## The claim

**Student:** A trial energy is a single number. Why should it tell me how close my whole trial function is to the ground state?

**Lecturer:** It does so once the spectrum has a gap. Let $H$ be self-adjoint and bounded below on a complex Hilbert space, with the inner product antilinear in its first argument. Write $h(f,g)=\langle f|H|g\rangle$ and $h[f]=h(f,f)$ for the energy form, defined on the space $\mathcal D$ of vectors with finite mean energy. The Rayleigh quotient of a nonzero $f\in\mathcal D$ is

$$R[f]=\frac{h[f]}{\|f\|^2}.$$

Suppose that the bottom of the spectrum, $E_0$, is a simple eigenvalue with normalised eigenvector $\psi_0$, and that the rest of the spectrum begins at $E_1>E_0$. Put $\Delta=E_1-E_0$. For a normalised trial vector $\phi\in\mathcal D$, define the overlap $c_0=\langle\psi_0|\phi\rangle$ and the missing weight $w=1-|c_0|^2$.

There are three claims. First, if $H$ has an orthonormal eigenbasis $\psi_k$ with eigenvalues $E_k$, and $c_k=\langle\psi_k|\phi\rangle$, then

$$R[\phi]-E_0=\sum_k|c_k|^2(E_k-E_0)\ge0. \tag{1}$$

Second, the energy error is of second order in the error of the wavefunction. Third, the Eckart bound holds:

$$1-|\langle\psi_0|\phi\rangle|^2\le\frac{R[\phi]-E_0}{E_1-E_0}. \tag{2}$$

## First route: the spectral measure

**Student:** I object to the eigenbasis. An atom can be ionised, so its bound states do not span the space.

**Lecturer:** Then we use the spectral theorem in a form that includes the continuum. It assigns to each Borel set $B$ of energies an orthogonal projector $P(B)$, and hence to each vector $f$ a non-negative measure

$$\mu_f(B)=\|P(B)f\|^2.$$

This measure lives on the spectrum and has total mass $\|f\|^2$. The functional calculus gives

$$\langle f|g(H)|f\rangle=\int g(E)\,d\mu_f(E)$$

for every function $g$ integrable with respect to $\mu_f$. For our normalised $\phi$, the choice $g=1$ shows that $\mu_\phi$ is a probability measure, and $g=E$ shows that its mean is $R[\phi]$. Subtract $E_0$ times the first relation from the second:

$$R[\phi]-E_0=\int(E-E_0)\,d\mu_\phi(E). \tag{3}$$

The integrand is non-negative on the spectrum, so $R[\phi]\ge E_0$.

**Student:** Where has the sum gone?

**Lecturer:** It is the contribution of the point masses. An eigenvalue carries the weight $|c_k|^2$, summed over an orthonormal basis of its eigenspace. Calling the remaining, continuous part of the measure $\mu_\phi^{\mathrm c}$, we have

$$R[\phi]-E_0=\sum_k|c_k|^2(E_k-E_0)+\int(E-E_0)\,d\mu_\phi^{\mathrm c}(E). \tag{4}$$

With a complete eigenbasis the last term vanishes, and this is (1). For an atom, the sum in (1) must be read as including that integral.

**Student:** I see squared coefficients, but I have not seen a small parameter. Why is there no error of first order?

**Lecturer:** Fix any $\eta\in\mathcal D$ and, for small real $\varepsilon$, take

$$\phi_\varepsilon=\frac{\psi_0+\varepsilon\eta}{\|\psi_0+\varepsilon\eta\|}.$$

If $B$ does not contain $E_0$, then $P(B)\psi_0=0$, so

$$\mu_{\phi_\varepsilon}(B)=\frac{\varepsilon^2\,\mu_\eta(B)}{\|\psi_0+\varepsilon\eta\|^2}.$$

The weight at $E_0$ itself contributes nothing to (3), because the integrand vanishes there. Therefore

$$R[\phi_\varepsilon]-E_0=\frac{\varepsilon^2}{\|\psi_0+\varepsilon\eta\|^2}\int(E-E_0)\,d\mu_\eta(E). \tag{5}$$

The integral is finite and independent of $\varepsilon$, and the denominator tends to 1. An admixture of order $\varepsilon$ thus costs an energy of order $\varepsilon^2$.

**Student:** That goes from the function to the energy. The Eckart bound goes the other way.

**Lecturer:** For that, compare two functions of $E$. Let $\Theta(E)$ be 1 for $E\ge E_1$ and 0 otherwise. At every point of the spectrum,

$$E-E_0\ge\Delta\,\Theta(E).$$

At $E_0$ both sides vanish, and for $E\ge E_1$ the left side is at least $\Delta$. The inequality is reversed for some energies off the spectrum, but those carry no weight. Since $E_0$ is simple, its weight is $|c_0|^2$, and all the remaining weight, $w$, lies at or above $E_1$. Integration gives

$$R[\phi]-E_0\ge\Delta\int\Theta\,d\mu_\phi=\Delta\,w,$$

which is (2).

**Student:** Could a cleverer argument improve the constant?

**Lecturer:** Not from these data. If $E_1$ is an eigenvalue, the vector $\sqrt{1-w}\,\psi_0+\sqrt w\,\psi_1$ has the energy error $w\Delta$, so it turns (2) into an equality.

## Second route: the calculus of variations

**Student:** Everything so far rests on the spectral theorem. Can you do without it?

**Lecturer:** Yes. Start afresh with a Hermitian form $h$ on a linear space $\mathcal D$ with an inner product. Suppose that its Rayleigh quotient attains a minimum at a normalised $\psi_0$, and now *define* $E_0$ as that minimum. Define a second number by a constrained problem,

$$\tilde E_1=\inf\{R[f]:\ f\in\mathcal D,\ f\ne0,\ \langle\psi_0|f\rangle=0\}, \tag{6}$$

and suppose $\tilde E_1>E_0$. Introduce the shifted form

$$q(f,g)=h(f,g)-E_0\langle f|g\rangle,\qquad q[f]=q(f,f).$$

By the definition of the minimum, $q[f]\ge0$ for every $f$ and $q[\psi_0]=0$. For normalised $\phi$, the energy error is $q[\phi]$.

**Student:** Then you have assumed that the error is non-negative.

**Lecturer:** On this route that is the definition of $E_0$. What needs proof is the size of the error. Vary the minimiser in a direction $\eta$ with a complex amplitude $\lambda$:

$$0\le q[\psi_0+\lambda\eta]=2\,\mathrm{Re}\,[\lambda\,q(\psi_0,\eta)]+|\lambda|^2q[\eta].$$

Choose $\lambda=-\tau\,q(\psi_0,\eta)^*$ with $\tau>0$. Then

$$0\le|q(\psi_0,\eta)|^2\left(-2\tau+\tau^2q[\eta]\right).$$

The bracket is negative for small enough $\tau$, which forces

$$q(\psi_0,\eta)=0\quad\text{for every }\eta\in\mathcal D. \tag{7}$$

This is the Euler–Lagrange equation, the Schrödinger equation in weak form. It removes the cross terms when we expand $q[\phi-\lambda\psi_0]$, so for every complex $\lambda$

$$R[\phi]-E_0=q[\phi]=q[\phi-\lambda\psi_0]. \tag{8}$$

Set $\lambda=1$. The energy error is the quadratic form $q$ evaluated on the wavefunction error $\phi-\psi_0$, with no linear term. That is the second-order property.

**Student:** And the overlap?

**Lecturer:** Set $\lambda=c_0$ instead. The vector $\phi-c_0\psi_0$ is orthogonal to $\psi_0$, and its squared norm is $1-|c_0|^2=w$. If $w=0$ there is nothing to prove. Otherwise write it as $\sqrt w\,\chi$ with $\chi$ normalised. Equation (8) becomes

$$R[\phi]-E_0=w\,\big(R[\chi]-E_0\big). \tag{9}$$

Now $\chi$ is admissible in (6), so $R[\chi]\ge\tilde E_1$ and

$$w\le\frac{R[\phi]-E_0}{\tilde E_1-E_0}. \tag{10}$$

This is the Eckart bound, with the second level defined variationally.

**Student:** You still owe me the series (1), and you have no eigenbasis to expand in.

**Lecturer:** We construct one. Put $\tilde E_0=E_0$. Suppose that, for each $n$, the quotient attains a minimum $\tilde E_n$ at a normalised $\psi_n$ among the vectors orthogonal to $\psi_0,\dots,\psi_{n-1}$. The argument that gave (7), applied within that subspace, gives $h(\psi_n,\eta)=\tilde E_n\langle\psi_n|\eta\rangle$ for every $\eta$ in it. Define the remainders

$$\rho_n=\phi-\sum_{k<n}c_k\psi_k,\qquad c_k=\langle\psi_k|\phi\rangle.$$

Then $\rho_n=c_n\psi_n+\rho_{n+1}$, with $\rho_{n+1}$ orthogonal to $\psi_0,\dots,\psi_n$. The cross term vanishes again, so $q[\rho_n]=|c_n|^2(\tilde E_n-E_0)+q[\rho_{n+1}]$. Adding these relations gives

$$q[\phi]=\sum_{k<n}|c_k|^2(\tilde E_k-E_0)+q[\rho_n]. \tag{11}$$

**Student:** Why should the last term go to zero?

**Lecturer:** In finite dimension the process ends with a zero remainder. In infinite dimension, add two premises: $\tilde E_n\to\infty$, and the form is closed, meaning that $\mathcal D$ is complete in the energy norm $(q[f]+\|f\|^2)^{1/2}$. The first gives

$$\|\rho_n\|^2\le\frac{q[\rho_n]}{\tilde E_n-E_0}\le\frac{q[\phi]}{\tilde E_n-E_0}\to0.$$

The series in (11) has non-negative terms and is bounded by $q[\phi]$, so it converges. For $m>n$, the quantity $q[\rho_n-\rho_m]$ is the sum of its terms from $k=n$ to $m-1$. Hence the remainders form a Cauchy sequence in the energy norm. By closedness they have a limit in that norm, and the limit is zero because $\|\rho_n\|\to0$. Thus $q[\rho_n]\to0$, and (11) becomes (1).

## What each route assumes

**Student:** You have two bounds with two different denominators. Are they the same bound?

**Lecturer:** Under the premises of the first route, yes. A vector orthogonal to $\psi_0$ has its spectral measure on $[E_1,\infty)$, so $\tilde E_1\ge E_1$. Since $E_1$ belongs to the spectrum, the range of $P([E_1,E_1+\delta))$ contains a nonzero vector for every $\delta>0$. That vector is orthogonal to $\psi_0$ and has a quotient below $E_1+\delta$. Hence $\tilde E_1=E_1$, whether $E_1$ is an eigenvalue or the edge of a continuum.

**Student:** Then separate the premises for me.

**Lecturer:** The first route assumes a self-adjoint operator bounded below, the spectral theorem, and a trial vector of finite mean energy. These give (3) and (4), with $E_0$ the bottom of the spectrum. The second-order formula (5) adds that $E_0$ is an eigenvalue. The Eckart bound adds that it is simple and separated from the rest of the spectrum.

The second route assumes a Hermitian form whose quotient attains its minimum. This gives (8) and (9), with no operator and no completeness relation. The bound (10) adds $\tilde E_1>E_0$. The series adds that the successive minima are attained and, in infinite dimension, that they diverge and the form is closed. The first route therefore supplies the continuum term, while the second reaches the overlap bound from fewer premises.

**Student:** Does either route show that a small missing weight guarantees a small energy error?

**Lecturer:** No, and that statement is false when $R$ is unbounded above. By (9), we can then find normalised vectors $\chi$ orthogonal to $\psi_0$ for which $\Lambda=R[\chi]-E_0$ is as large as we please. For $\Lambda>\Delta$, take

$$\phi=\sqrt{1-w}\,\psi_0+\sqrt w\,\chi,\qquad w=\Delta/\Lambda.$$

The energy error stays equal to $\Delta$ while $w\to0$. "Second order" therefore refers to a fixed direction of error, as in (5), or to the energy norm, as in (8).

The converse implication does hold. Choose the phase of $\phi$ so that $c_0\ge0$. Then

$$\|\phi-\psi_0\|^2=2\left(1-\sqrt{1-w}\right)\le2w\le\frac{2\,(R[\phi]-E_0)}{\Delta},$$

so convergence of the energy to $E_0$ forces convergence of the function in norm.

## The lithium ion

**Student:** Both routes assume a gap, and (2) contains two energies that I do not know. What can I get for Li⁺ without solving the problem first?

**Lecturer:** We can prove the gap and bound both energies. Take a fixed point nucleus of charge $Z=$ 3 and the nonrelativistic Hamiltonian in atomic units, with energies in hartree and lengths in bohr:

$$H=H_0+\frac1{r_{12}},\qquad H_0=-\frac12\nabla_1^2-\frac12\nabla_2^2-\frac Z{r_1}-\frac Z{r_2}.$$

By Kato's theorem it is self-adjoint and bounded below. We work with spin singlets, whose spatial functions are symmetric under exchange. The normalised screened product is

$$\phi_\zeta=\frac{\zeta^3}{\pi}\,e^{-\zeta(r_1+r_2)}.$$

Each electron has the radial density $p(r)=4\zeta^3r^2e^{-2\zeta r}$, the kinetic energy $\zeta^2/2$ and $\langle1/r\rangle=\zeta$.

We need two averages involving $r_{12}$. Call the larger radius $s$ and the smaller $ts$, with $0\le t\le1$. Averaging over the angle between the two position vectors turns $1/r_{12}$ into $1/s$, and $r_{12}$ into $s(1+t^2/3)$. Counting both orderings of the radii, the weight is

$$2s\,p(s)\,p(ts)\,ds\,dt=32\zeta^6t^2s^5e^{-2\zeta(1+t)s}\,ds\,dt.$$

Integration over $s$ and then $t$ gives

$$\left\langle\frac1{r_{12}}\right\rangle=4!\,\zeta\int_0^1\frac{t^2\,dt}{(1+t)^5}=\frac{5\zeta}{8},$$

$$\langle r_{12}\rangle=\frac{6!}{4\zeta}\int_0^1\frac{t^2(1+t^2/3)}{(1+t)^7}\,dt=\frac{35}{16\zeta}. \tag{12}$$

The Rayleigh quotient is therefore

$$R[\phi_\zeta]=\zeta^2-2Z\zeta+\frac58\zeta.$$

Its minimum lies at $\zeta=Z_{\mathrm{eff}}=Z-5/16$, which is 2.6875, and has the value $R_*=-Z_{\mathrm{eff}}^2$, which is −7.2227 hartree.

**Student:** That is an upper bound on $E_0$. It cannot limit the error $R_*-E_0$ from above.

**Lecturer:** For that we need a lower bound. The operator $H_0$ describes two independent hydrogenic electrons, each with levels $-Z^2/(2n^2)$ and a continuum starting at zero. Its ground state is $u=\phi_Z$, with energy $-Z^2$. The rest of its spectrum begins at $b=-5Z^2/8$, where one electron has $n=2$. For normalised $f$, put $S=|\langle u|f\rangle|^2$. The Eckart bound for $H_0$ rearranges to

$$\langle f|H_0|f\rangle\ge-Z^2S+b\,(1-S).$$

For the repulsion, apply the Cauchy–Schwarz inequality to $r_{12}^{1/2}u$ and $r_{12}^{-1/2}f$, and use (12) with $\zeta=Z$:

$$S\le\langle u|r_{12}|u\rangle\,\langle f|r_{12}^{-1}|f\rangle=\frac{35}{16Z}\,\langle f|r_{12}^{-1}|f\rangle.$$

Adding the two estimates gives

$$R[f]\ge aS+b\,(1-S),\qquad a=-Z^2+\frac{16Z}{35}. \tag{13}$$

For Li⁺, $a$ is −7.6286 hartree and $b$ is −5.625 hartree, so $a<R_*<b$. In particular $R[f]\ge a$ for every $f$, and so $E_0\ge a$.

**Student:** And the gap?

**Lecturer:** Consider the spectral subspace of $H$ for energies below $b$. It is not zero, because $R_*<b$. If it had two or more dimensions, it would contain a normalised vector orthogonal to $u$. That vector would have $R<b$, whereas (13) with $S=0$ requires $R\ge b$. The subspace is thus one-dimensional: $E_0$ is a simple eigenvalue and $E_1\ge b$. This establishes the premises of the Eckart bound on both routes.

**Student:** $E_0$ appears in both the numerator and the denominator of (2). Is it legitimate to replace it by $a$?

**Lecturer:** It is, because $R_*<b$. First replace $E_1$ by $b$, which cannot decrease the fraction. Then use $b-E_0\le b-a$:

$$w\le\frac{R_*-E_0}{b-E_0}=1-\frac{b-R_*}{b-E_0}\le\frac{R_*-a}{b-a}. \tag{14}$$

For this Hamiltonian, the energy error of the screened product is at most 0.406 hartree and its missing weight is at most 0.203. Its squared overlap with the ground state is at least 0.797.

**Student:** But (14) is an inequality. Show me a case in which I can compute both sides of (2) and see the second order.

**Lecturer:** Keep $\phi_\zeta$ and use $H_0$ as the Hamiltonian, so that the ground state is $u$ and the gap is $3Z^2/8$. With $d=1-\zeta/Z$, the energy error is

$$\zeta^2-2Z\zeta+Z^2=Z^2d^2,$$

and the right side of (2) is $8d^2/3$. The overlap of the two 1s orbitals is $8(Z\zeta)^{3/2}/(Z+\zeta)^3$. Its fourth power is the squared overlap of the products, so the missing weight relative to $u$ is

$$w_0=1-\left[\frac{4Z\zeta}{(Z+\zeta)^2}\right]^6=\frac32d^2+O(d^3).$$

Both the energy error and the missing weight are quadratic in $d$. At $\zeta=Z_{\mathrm{eff}}$, the weight $w_0$ is 0.0180, below its Eckart bound of 0.0289.

As $d\to0$, the ratio of the weight to its bound tends to $9/16$. By (9), this ratio is the gap divided by the mean excitation energy of the admixture $\chi$. That excitation energy therefore tends to $2Z^2/3$, whereas the Eckart bound uses the smaller value $3Z^2/8$.

Compare the exact missing weight $w_0$ with its Eckart bound $8d^2/3$ and its leading term $3d^2/2$, plotted against $\zeta$ for the Hamiltonian $H_0$ with $Z=$ 3. All three vanish quadratically at $\zeta=Z$, and on either side the weight stays below the bound. The leading term follows $w_0$ closely near the minimum and is still a fair estimate at the marked value $Z_{\mathrm{eff}}=$ 2.6875, but it is no bound, since it falls below $w_0$ for the smaller exponents shown.

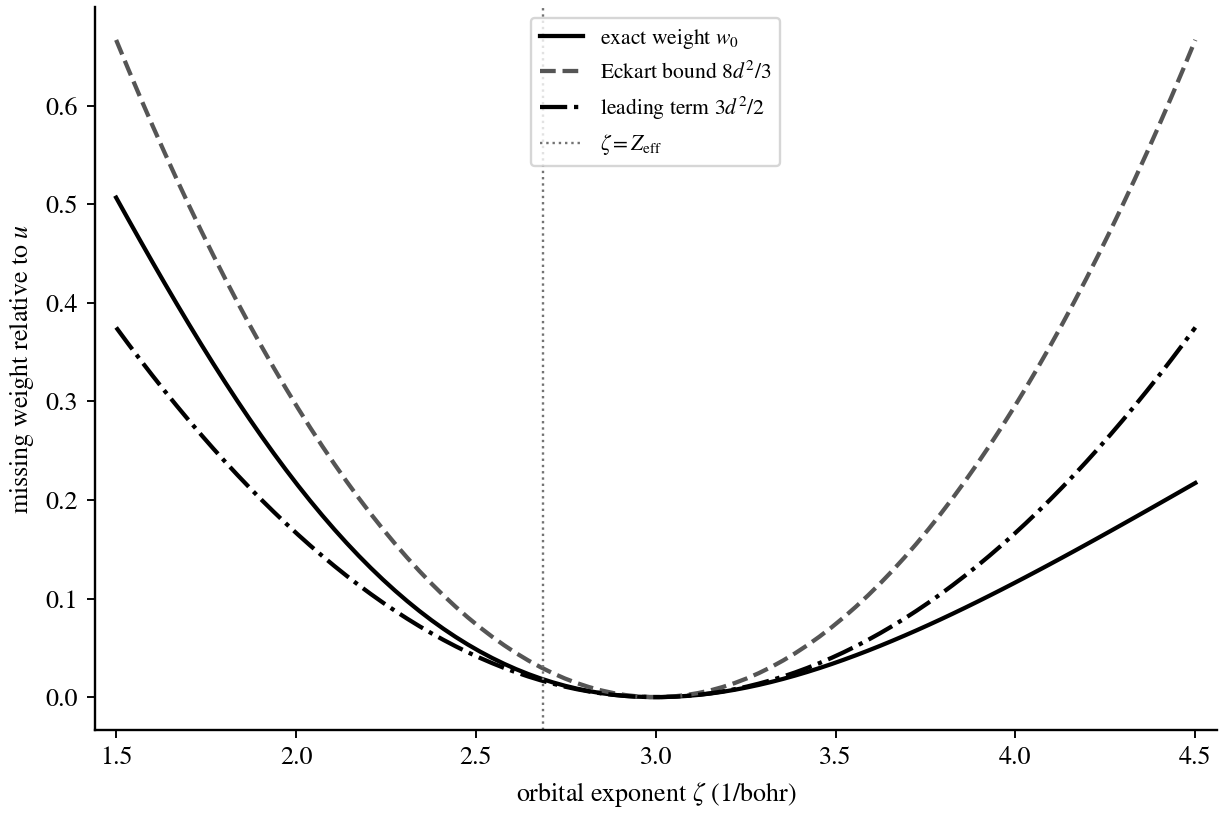

